Question: Charge structure factor of donors that are only partly ionised

I want the mobility of photoelectrons in lightly doped, compensated n-type Ge, cold enough that the dark crystal has no free carriers. There are N_D donors and N_A < N_D acceptors per volume. Every acceptor is negative, so a fraction K = N_A/N_D of the donors is positive, and the positive charges can settle on whichever donor sites suit them at temperature T. My guess is to take 2N_A independent charges and screen each one, which gives S(q) = 2N_A q⁴/(q² + q₀²)². Is that right, and what is q₀?

Answer:

Your guess misses a term. Screening by redistribution acts with the factor q⁴/(q² + q₀²)² on the frozen disorder, but the charges that do the screening also fluctuate thermally, and that part carries the factor q²/(q² + q₀²). The result is

S(q) = N_D K(1−K) q²/(q² + q₀²) + (N_A + N_D K²) q⁴/(q² + q₀²)²,

q₀² = 4πe² N_D K(1−K)/(κkT).

Here e² stands for (elementary charge)²/(4πε₀), κ is the static dielectric constant, and two positive charges at distance r have the energy e²/(κr).

PREMISES

(a) Donors and acceptors sit at fixed sites, placed independently and uniformly in a periodic box of volume V.

(b) Each acceptor has charge −1 and each donor has charge n_i = 0 or 1, in units of the elementary charge. Photoelectrons are too few to count in the charge balance or in the screening.

(c) Donor levels differ only through the Coulomb potential, and the n_i are in thermal equilibrium at T.

(d) The response is linear. The potential energy at a donor is small compared with kT, it is taken from the mean charge field, and products of Fourier amplitudes that couple different wavevectors are dropped.

The charge amplitude and the structure factor are, for q ≠ 0,

ρ_q = Σ_i n_i exp(−iq·r_i) − Σ_a exp(−iq·r_a),
S(q) = ⟨|ρ_q|²⟩/V,

where i runs over donors, a over acceptors, and the average is taken over thermal states and then over sites.

STEP 1: ONE DONOR

Let w be the potential energy of a positive charge at the donor. The statistical weight of the ionised state relative to the neutral one is λ exp(−w/kT). The constant λ contains the chemical potential and the degeneracy of the neutral donor. The probability of ionisation is

P(w) = λ exp(−w/kT)/[1 + λ exp(−w/kT)].

The spatial mean of w is zero, because the crystal is neutral. To first order the mean occupation is therefore P(0) = K, which gives λ = K/(1−K). Differentiation at w = 0 gives

dP/dw = −K(1−K)/kT.

Since n_i² = n_i, the variance of n_i at w = 0 is K − K² = K(1−K). The same product governs response and fluctuation.

STEP 2: SPLIT THE CHARGE

Write n_i = K + x_i. Then ρ_q = F_q + m_q, with

F_q = K Σ_i exp(−iq·r_i) − Σ_a exp(−iq·r_a),
m_q = Σ_i x_i exp(−iq·r_i).

F_q depends on the sites alone and is frozen. In its squared modulus, the cross terms between different sites average to zero for q ≠ 0, because the positions are independent and uniform. What remains is K² per donor and 1 per acceptor:

⟨|F_q|²⟩/V = N_A + N_D K² ≡ B.

STEP 3: MEAN REDISTRIBUTION

The Fourier transform of e²/(κr) is found by inserting a factor exp(−ar) and letting a → 0:

v_q = lim 4πe²/[κ(q² + a²)] = 4πe²/(κq²).

Now let a weak external potential energy u(r) = (1/V) Σ_q u_q exp(iq·r) act on the positive charges, in addition to the potential of the crystal's own mean charge. The total amplitude is

w_q = u_q + v_q(F_q + ⟨m_q⟩).

By Step 1 each donor responds with ⟨x_i⟩ = −K(1−K) w(r_i)/kT. Hence

⟨m_q⟩ = −[K(1−K)/kT] (1/V) Σ_q' w_q' Σ_i exp[−i(q−q')·r_i].

The term q' = q has the site sum N_D V. The other terms couple different wavevectors and are dropped by premise (d). With A ≡ N_D K(1−K),

⟨m_q⟩ = −(A/kT)[u_q + v_q(F_q + ⟨m_q⟩)].

Solving for ⟨m_q⟩:

⟨m_q⟩ = −(A/kT)(u_q + v_q F_q)/(1 + A v_q/kT).

The combination in the denominator defines q₀:

A v_q/kT = 4πe² N_D K(1−K)/(κkT q²) = q₀²/q².

Set u_q = 0 and define s = q²/(q² + q₀²). The mean charge is then

⟨ρ_q⟩ = F_q + ⟨m_q⟩ = F_q/(1 + q₀²/q²) = s F_q.

Averaging its square over sites gives the contribution B s² to S(q).

STEP 4: THERMAL FLUCTUATION

The external potential changes the energy by

Σ_i n_i u(r_i) = (1/V) Σ_q u_q m_(−q) + terms independent of the x_i.

Differentiate the Boltzmann average of m_q with respect to u_q, treating u_q and u_(−q) as independent. The derivative of the exponential and that of the partition function together give

∂⟨m_q⟩/∂u_q = −[⟨|m_q|²⟩ − |⟨m_q⟩|²]/(kT V).

Step 3 supplies the left side, −(A/kT) s. Therefore

[⟨|m_q|²⟩ − |⟨m_q⟩|²]/V = A s.

F_q does not fluctuate thermally, so this is also the thermal variance of ρ_q divided by V. It contains one factor s, whereas the squared mean contains two.

STEP 5: ADD THE PARTS

The mean square equals the variance plus the squared mean:

S(q) = A s + B s².

This is the formula at the top. Because N_A = K N_D, it can also be written

S(q) = N_A [(1−K) s + (1+K) s²].

Two limits follow.

• For q ≫ q₀, s → 1 and S → 2N_A, the value for independent charges.

• For q → 0, the term in s² is of higher order, and S → A q²/q₀² = κkT q²/(4πe²). The doping has dropped out.

Your guess is 2N_A s². The difference is

S(q) − 2N_A s² = N_A (1−K) s(1−s),

which is positive for every q > 0. The guess therefore underestimates the charge fluctuations, and at small q it goes as q⁴ where the derived result goes as q².

Step 5 is plotted here for K = 0.40, with the derived S(q) and your guess both divided by 2N_A. The two curves approach the value for independent charges together at large q, but towards small q your guess falls off much more steeply.

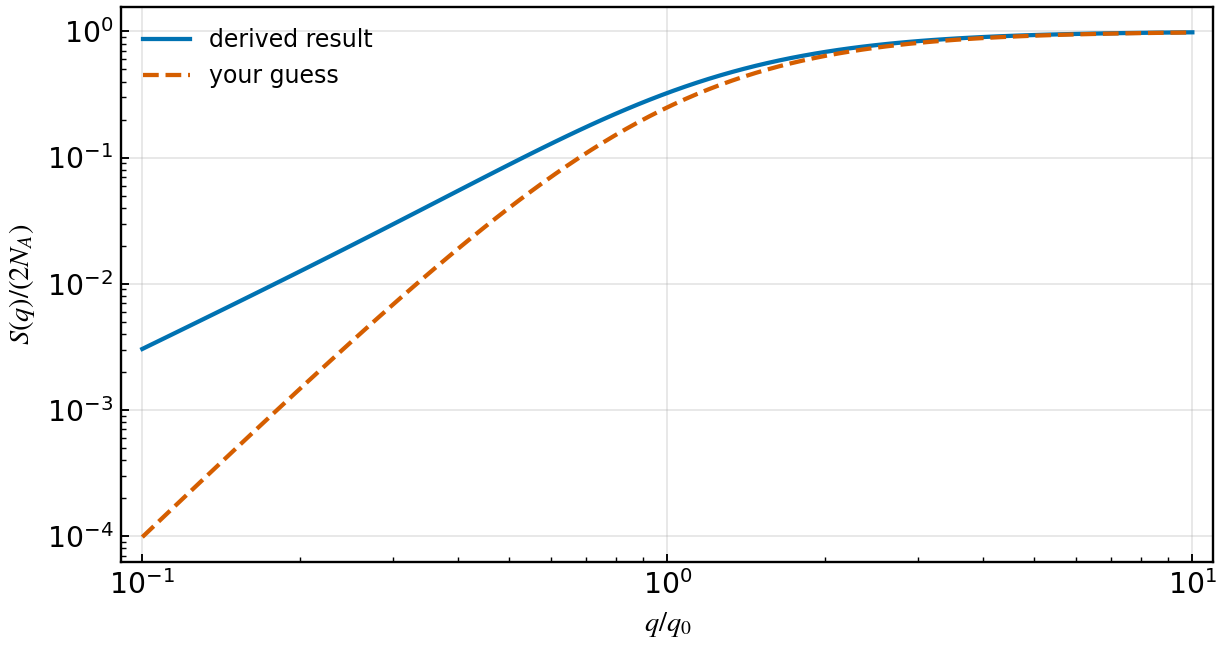

WHEN IS THE RESPONSE LINEAR?

The mean potential energy has the amplitude v_q s F_q. Its mean square W², at a point chosen independently of the impurities, is

W² = ∫ d³q/(2π)³ v_q² B s²
= (4πe²/κ)² (B/2π²) ∫₀^∞ q² dq/(q² + q₀²)².

The last integral is π/(4q₀), so

W² = 2πe⁴B/(κ²q₀).

The linear step requires W to be small compared with kT.

THE SAME ARGUMENT FOR A DONOR SHEET

Let N donor sites per area lie at random in one plane, with a fraction f ionised. The medium has the same κ on both sides and there are no conductors nearby. Let the neutralising charge be uniform along the plane, so that it has no amplitude at q ≠ 0. Steps 1 to 5 carry over with A = N f(1−f) and B = N f². The interaction changes to the two-dimensional transform of e²/(κr):

v_q = 2πe²/(κq).

Then A v_q/kT = q₀/q, and

S(q) = N f(1−f) q/(q + q₀) + N f² q²/(q + q₀)²,

q₀ = 2πe² N f(1−f)/(κkT).

Independent random acceptors in the same plane, each with charge −1, add their number per area to B.

FROM S(q) TO THE PHOTOELECTRON

Consider an electron with isotropic mass m and speed v on a nearly straight path along z. The donor charges are taken as static during its passage. Its potential energy has the amplitude −v_q ρ_q, and the transverse force gives, after a time t,

⟨p⊥²⟩ = ∫ d³q/(2π)³ q⊥² v_q² S(q) |∫₀^t exp(iq_z v t') dt'|².

For long t the squared time integral tends to (2πt/v) δ(q_z). Hence

d⟨p⊥²⟩/dt = (1/2πv) ∫ q³ v_q² S(q) dq.

At fixed |p| = mv, a small deflection lowers the forward momentum by p⊥²/(2p). The relaxation rate of the forward momentum is thus 1/τ = (d⟨p⊥²⟩/dt)/(2p²). Restricted to soft components q < Q, it is

1/τ = [4πe⁴/(κ²m²v³)] J, J = ∫₀^Q S(q) dq/q.

With X = Q/q₀, the two terms of S integrate to

∫₀^Q s dq/q = ½ ln(1+X²),
∫₀^Q s² dq/q = ½ [ln(1+X²) − X²/(1+X²)],

and therefore

J = N_A { ln(1+X²) − [(1+K)/2] X²/(1+X²) }.

To choose Q, use the kick from a single charge passed at distance b. The transverse force e²b/[κ(b² + z²)^(3/2)], integrated over the time dz/v, gives p⊥ = 2e²/(κvb). The deflection angle is 2e²/(κmv²b), and it has to be small at b = 1/Q.

NUMBERS FOR FROZEN-OUT Ge

Take N_D = 10¹² cm⁻³, N_A = 4 × 10¹¹ cm⁻³ and T = 8 K, so K = 0.40. For κ I use the compiled value 16.2 (Ioffe Institute, listed for 300 K) as the model's constant at the lower temperature. The model electron has an assumed isotropic mass of 0.2 free-electron masses and an assumed kinetic energy of 3 meV. The assumed soft cutoff is 1/Q = 200 nm.

1. Screening length: 1/q₀ = 1600 nm.

2. Linearity: W/kT = 0.306, so the rms value of the mean potential energy is below half of kT.

3. Structure factor at q = q₀, where s = ½: S = N_A(3−K)/4 = 2.60 × 10¹¹ cm⁻³. This is 0.325 of the value 2N_A for independent charges. Your guess would give one quarter.

4. Path: the speed is v = 7.26 × 10⁴ m/s. A charge passed at 1/Q deflects the electron by 0.148 rad.

5. Soft scattering: X = 8.02 and J = 1.40 × 10¹² cm⁻³, which gives τ = 3.58 ns. Since 1/τ is half the growth rate of the mean square angle, the rms deflection over one length 1/q₀ is √[2/(q₀vτ)] = 0.111 rad, consistent with a nearly straight path.

6. Mobility: define the energy-resolved mobility as (elementary charge)·τ/m. For soft charged-impurity scattering alone it is

μ = 3.14 × 10⁷ cm²/(V s).

With 2N_A s² in place of S(q), the bracket in J becomes ln(1+X²) − X²/(1+X²), and the mobility comes out larger by a factor of 1.09. In this model, that factor is the net error in the mobility from using your guess.